\section*{Reflection uncertainty carried into impedance}

A one-port of impedance $Z$ ends a line whose reference impedance $Z_0$ is real and positive. If its reflection coefficient $\Gamma$ carries a small error $d\Gamma$, the impedance computed from it carries a relative error of magnitude
\begin{equation}
\left|\frac{dZ}{Z}\right| = K\,|d\Gamma|,
\qquad
K=\frac{|Z+Z_0|^2}{2Z_0|Z|}.
\label{main}
\end{equation}
For positive real $Z$ the factor $K$ is smallest at $Z=Z_0$, where it equals 2. It approaches $|Z|/(2Z_0)$ for $|Z|\gg Z_0$ and $Z_0/(2|Z|)$ for $|Z|\ll Z_0$.

\paragraph{On ``reflection coefficient''.}
Phasors vary as $e^{j\omega t}$, and the current $I$ is counted positive into the load. The voltage waves $V^+$ (toward the load) and $V^-$ (away from it) are defined at the load plane by
\begin{equation}
V=V^++V^-,\qquad Z_0I=V^+-V^-,\qquad \Gamma=\frac{V^-}{V^+}.
\label{waves}
\end{equation}

\paragraph{On ``error''.}
The true pair is $(\Gamma,Z)$. The reported pair is $(\Gamma+\delta\Gamma,\,Z+\delta Z)$, and both pairs obey (\ref{waves}) with the same $Z_0$. The letter $\delta$ marks a finite change and $d$ its first-order part.

\subsection*{First derivation: differentiate the map}

\paragraph{On ``from $\Gamma$ to $Z$''.}
Dividing $V$ by $I$ in (\ref{waves}) and cancelling $V^+$ gives, for $\Gamma\neq1$,
\begin{equation}
Z=Z_0\,\frac{1+\Gamma}{1-\Gamma}.
\label{map}
\end{equation}

\paragraph{On ``differentiating''.}
The quotient rule puts $(1-\Gamma)+(1+\Gamma)=2$ in the numerator, so that
\begin{equation}
\frac{dZ}{d\Gamma}=\frac{2Z_0}{(1-\Gamma)^2}.
\label{deriv}
\end{equation}
The map is a rational function of the complex variable $\Gamma$, so this derivative is the same for every direction of $d\Gamma$ in the complex plane. That is why the moduli may be separated: $|dZ|=|dZ/d\Gamma|\,|d\Gamma|$, whatever the phase of the error.

\paragraph{On ``eliminating $\Gamma$''.}
Adding $Z_0$ to both sides of (\ref{map}) gives
\begin{equation}
Z+Z_0=Z_0\,\frac{(1+\Gamma)+(1-\Gamma)}{1-\Gamma}=\frac{2Z_0}{1-\Gamma}.
\label{sum}
\end{equation}
Hence $1/(1-\Gamma)^2=(Z+Z_0)^2/(4Z_0^2)$, and (\ref{deriv}) becomes
\begin{equation}
dZ=\frac{(Z+Z_0)^2}{2Z_0}\,d\Gamma .
\label{dz}
\end{equation}
Taking moduli and dividing by $|Z|\neq0$ yields (\ref{main}).

\paragraph{On ``smallest at match''.}
Dividing (\ref{deriv}) by (\ref{map}), instead of eliminating $\Gamma$, gives
\begin{equation}
\frac{dZ}{Z}=\frac{2\,d\Gamma}{1-\Gamma^2},\qquad K=\frac{2}{|1-\Gamma^2|}.
\label{kg}
\end{equation}
A positive real $Z$ has a real $\Gamma$ between $-1$ and $1$. Then $0<1-\Gamma^2\le1$, with equality at $\Gamma=0$. So $K\ge2$, and the value 2 belongs to $Z=Z_0$.

\paragraph{On ``far from match''.}
As $|Z|/Z_0\to\infty$, $\Gamma\to1$. Since $|1-\Gamma^2|=|1-\Gamma||1+\Gamma|$ and $|1+\Gamma|\to2$, the ratio of $K$ to $1/|1-\Gamma|$ tends to 1. By (\ref{sum}), $1/|1-\Gamma|=|Z+Z_0|/(2Z_0)$, whose ratio to $|Z|/(2Z_0)$ also tends to 1. As $|Z|/Z_0\to0$, $\Gamma\to-1$ and the other factor governs: $1/|1+\Gamma|=|Z+Z_0|/(2|Z|)$, whose ratio to $Z_0/(2|Z|)$ tends to 1.

\subsection*{Second derivation: insert the error as a series element}

\paragraph{On ``a source''.}
This route uses neither (\ref{map}) nor a derivative. Feed the load from a source of open-circuit voltage $V_s$ and internal impedance $Z_0$, so that $V=V_s-Z_0I$. Solving the first two relations of (\ref{waves}) for the waves gives
\begin{equation}
V^+=\frac{V+Z_0I}{2}=\frac{V_s}{2},\qquad
V^-=\frac{V-Z_0I}{2}=\frac{V_s}{2}-Z_0I .
\label{src}
\end{equation}
The incident wave does not depend on the load. A change of load therefore changes $\Gamma$ through the current alone:
\begin{equation}
\delta\Gamma=\frac{\delta V^-}{V^+}=-\frac{2Z_0}{V_s}\,\delta I .
\label{dgi}
\end{equation}

\paragraph{On ``the change of current''.}
The reported impedance is the true one with $\delta Z$ in series. The loop current goes from $V_s/(Z+Z_0)$ to $V_s/(Z+Z_0+\delta Z)$, hence
\begin{equation}
\delta I=-\frac{V_s\,\delta Z}{(Z+Z_0)(Z+Z_0+\delta Z)} .
\end{equation}
Inserted in (\ref{dgi}), this gives
\begin{equation}
\delta\Gamma=\frac{2Z_0\,\delta Z}{(Z+Z_0)(Z+Z_0+\delta Z)} .
\label{finite}
\end{equation}
One factor $Z+Z_0$ sets the current through the inserted element. The other sets how strongly the loop responds to it. This is the origin of the square in (\ref{main}).

\paragraph{On ``solving for $\delta Z$''.}
Multiply (\ref{finite}) by its denominator and collect the terms in $\delta Z$:
\begin{equation}
\delta Z\,\bigl[2Z_0-(Z+Z_0)\,\delta\Gamma\bigr]=(Z+Z_0)^2\,\delta\Gamma .
\end{equation}
Division by the bracket gives
\begin{equation}
\frac{\delta Z}{Z}=\frac{(Z+Z_0)^2}{2Z_0Z}\;
\frac{\delta\Gamma}{1-(Z+Z_0)\,\delta\Gamma/(2Z_0)} .
\label{full}
\end{equation}
As $\delta\Gamma\to0$ at fixed $Z$, the last denominator tends to 1. The modulus of what remains is (\ref{main}).

\paragraph{On ``smallest'' and ``far'', without $\Gamma$.}
Write $Z=rZ_0e^{j\theta}$ with $r>0$. Expanding $|Z+Z_0|^2=Z_0^2(r^2+1+2r\cos\theta)$ in (\ref{main}) gives
\begin{equation}
K=\frac12\left(r+\frac1r\right)+\cos\theta .
\label{polar}
\end{equation}
For positive real $Z$, $\cos\theta=1$ and
\begin{equation}
K=2+\frac{(r-1)^2}{2r},
\end{equation}
which is least at $r=1$, with value 2. Dividing (\ref{polar}) by $r/2$ and letting $r\to\infty$ gives 1. Dividing it by $1/(2r)$ and letting $r\to0$ also gives 1. These are the two far limits, for any phase.

\subsection*{What each route assumes}

\paragraph{Shared premises.}
The load is linear, $Z_0$ is real, positive and free of error, and $Z$ is neither $0$ nor $-Z_0$. Every error of the reading is contained in $\delta\Gamma$.

\paragraph{The first route.}
It assumes $\Gamma\neq1$, so that (\ref{map}) can be differentiated, and it treats the error as a differential. It supplies the first-order coefficient and sets no limit on the size of $\delta\Gamma$.

\paragraph{The second route.}
It assumes a linear source with internal impedance $Z_0$ and the same $V_s$ for both loads. The error may be finite, provided that $(Z+Z_0)\,\delta\Gamma\neq2Z_0$. The matched source is an aid to the derivation and puts no condition on the instrument: with $V=ZI$, the relations (\ref{waves}) give $V^-/V^+=(Z-Z_0)/(Z+Z_0)$, in which no source quantity appears.

\subsection*{Comments on the words ``small'' and ``real''}

\paragraph{On ``small''.}
Small compared with what? Equation (\ref{full}) answers through
\begin{equation}
q=\frac{|Z+Z_0|\,|\delta\Gamma|}{2Z_0}=\frac{|\delta\Gamma|}{|1-\Gamma|},
\end{equation}
the error divided by the distance from $\Gamma$ to the open-circuit point. For $q<1$ the triangle inequality applied to the denominator of (\ref{full}) gives
\begin{equation}
\frac{K|\delta\Gamma|}{1+q}\;\le\;\left|\frac{\delta Z}{Z}\right|\;\le\;\frac{K|\delta\Gamma|}{1-q}.
\label{bounds}
\end{equation}
The upper bound is reached when $(Z+Z_0)\,\delta\Gamma$ is real and positive, the lower when it is real and negative.

\paragraph{On ``real''.}
The word must mean positive real. For negative real $Z$, $\cos\theta=-1$ and (\ref{polar}) becomes $K=(r-1)^2/(2r)$, which tends to zero as $Z\to-Z_0$, where $|\Gamma|$ grows without bound. Nor is 2 the least value among passive loads. With $\mathrm{Re}\,Z\ge0$ one has $\cos\theta\ge0$ and $(r+1/r)/2\ge1$, so $K\ge1$, with equality at $Z=\pm jZ_0$.

Both curves of $K$ against $r=|Z|/Z_0$ are lowest at $r=1$, where $K$ is 2 for positive real $Z$ ($\theta=0$) and 1 for imaginary $Z$ ($\theta=\pm\pi/2$). Away from $r=1$ they draw together and, on the logarithmic axes, straighten toward the common far limits $r/2$ and $1/(2r)$.

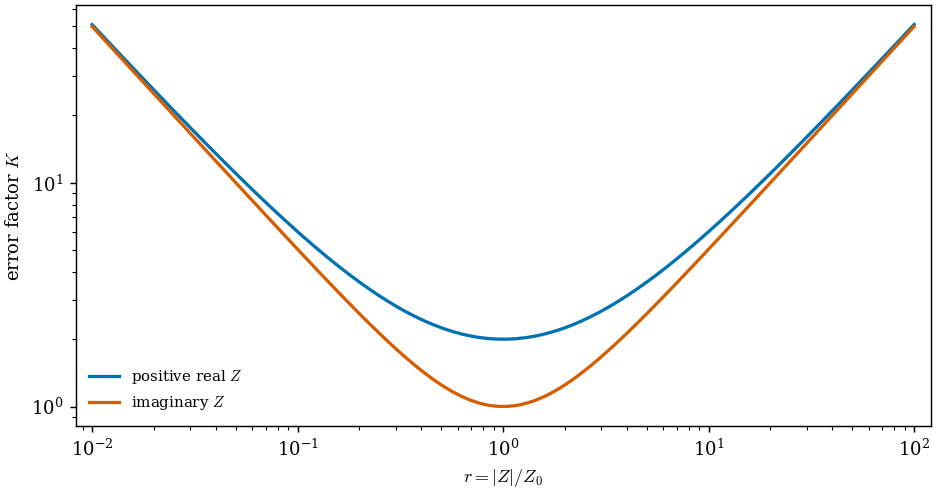

\subsection*{Comments at a gate capacitance}

\paragraph{On ``far from match'', with numbers.}
Model a transistor gate as an ideal capacitance $C$ of 5 fF, measured at 10 GHz with $Z_0$ equal to 50 $\Omega$. Then $Z=-jX$ with $X=1/(\omega C)$, which is 3180 $\Omega$, and $r=X/Z_0$ is 63.7. Since $\cos\theta=0$,
\begin{equation}
K=\frac12\left(\frac{X}{Z_0}+\frac{Z_0}{X}\right),
\label{kcap}
\end{equation}
which is 31.8. An assumed reflection error of magnitude 0.002 thus gives a first-order relative impedance error of 6.37 percent. Here $q$ is 0.0637, and (\ref{bounds}) places the finite error between 5.99 and 6.80 percent, depending on the phase of $\delta\Gamma$.

\paragraph{On ``which part of $Z$ is wrong''.}
The modulus in (\ref{main}) hides this, while (\ref{dz}) retains it. Write $d\Gamma=(u+jv)\Gamma$ with real $u$ and $v$. To first order, $u$ is the relative error of $|\Gamma|$ and $v$ the error of its phase in radians. Because $(Z+Z_0)\Gamma=Z-Z_0$,
\begin{equation}
dZ=\frac{Z^2-Z_0^2}{2Z_0}(u+jv)=-\frac{X^2+Z_0^2}{2Z_0}(u+jv).
\label{split}
\end{equation}
The prefactor is real. A magnitude error therefore goes into the resistance and a phase error into the reactance. If the magnitude is read too low by the assumed fraction 0.002, the ideal capacitor acquires an apparent series resistance of 203 $\Omega$ to first order. If it is read too high by the same fraction, the apparent resistance has the same size and a negative sign.

\paragraph{On ``the capacitance error''.}
The imaginary part of (\ref{split}) is $-dX$, so $dX=(X^2+Z_0^2)v/(2Z_0)$. Since $C=1/(\omega X)$ at fixed frequency,
\begin{equation}
\frac{dC}{C}=-\frac{dX}{X}=-K\,v .
\end{equation}
A phase read too high makes the capacitance too small, and the same $K$ sets the scale.

\paragraph{On ``how good must $\Gamma$ be''.}
Let the required bound on $|\delta Z/Z|$ be $t$. Setting the upper bound in (\ref{bounds}) equal to $t$ and solving for the reflection error gives
\begin{equation}
|\delta\Gamma|_{\max}=\frac{t}{K+t\,|Z+Z_0|/(2Z_0)} .
\end{equation}
For $t$ of 1 percent, the gate model requires $|\delta\Gamma|$ to be at most 0.0311 percent of the incident wave amplitude.

\paragraph{On ``choosing the frequency''.}
Equation (\ref{kcap}) with $X=1/(\omega C)$ reads
\begin{equation}
K=\frac12\left(\omega CZ_0+\frac1{\omega CZ_0}\right).
\end{equation}
For fixed $C$, $Z_0$ and $|d\Gamma|$, the relative error falls with frequency until $\omega CZ_0=1$, where $K=1$, and rises beyond it. In this ideal-capacitor model the turning point lies at 637 GHz.

\paragraph{On ``uncertainty'' as a standard deviation.}
Suppose the real and imaginary parts of $d\Gamma$ are uncorrelated, with zero mean and equal standard deviation $\sigma$. Equation (\ref{dz}) multiplies $d\Gamma$ by a complex number $a+jb$, which acts on the two parts as the matrix
\begin{equation}
M=\left(\begin{array}{cc}a&-b\\ b&a\end{array}\right),
\qquad MM^{T}=(a^2+b^2)\,\mathbf 1 .
\end{equation}
The covariance of the two parts of $dZ$ is $\sigma^2MM^{T}$. Resistance and reactance errors are thus uncorrelated as well, and each has the standard deviation
\begin{equation}
\sigma_Z=\frac{|Z+Z_0|^2}{2Z_0}\,\sigma .
\end{equation}
Dividing by $|Z|$ gives $\sigma_Z/|Z|=K\sigma$: under these premises, the factor that carries a first-order error magnitude also carries the standard deviation of each part.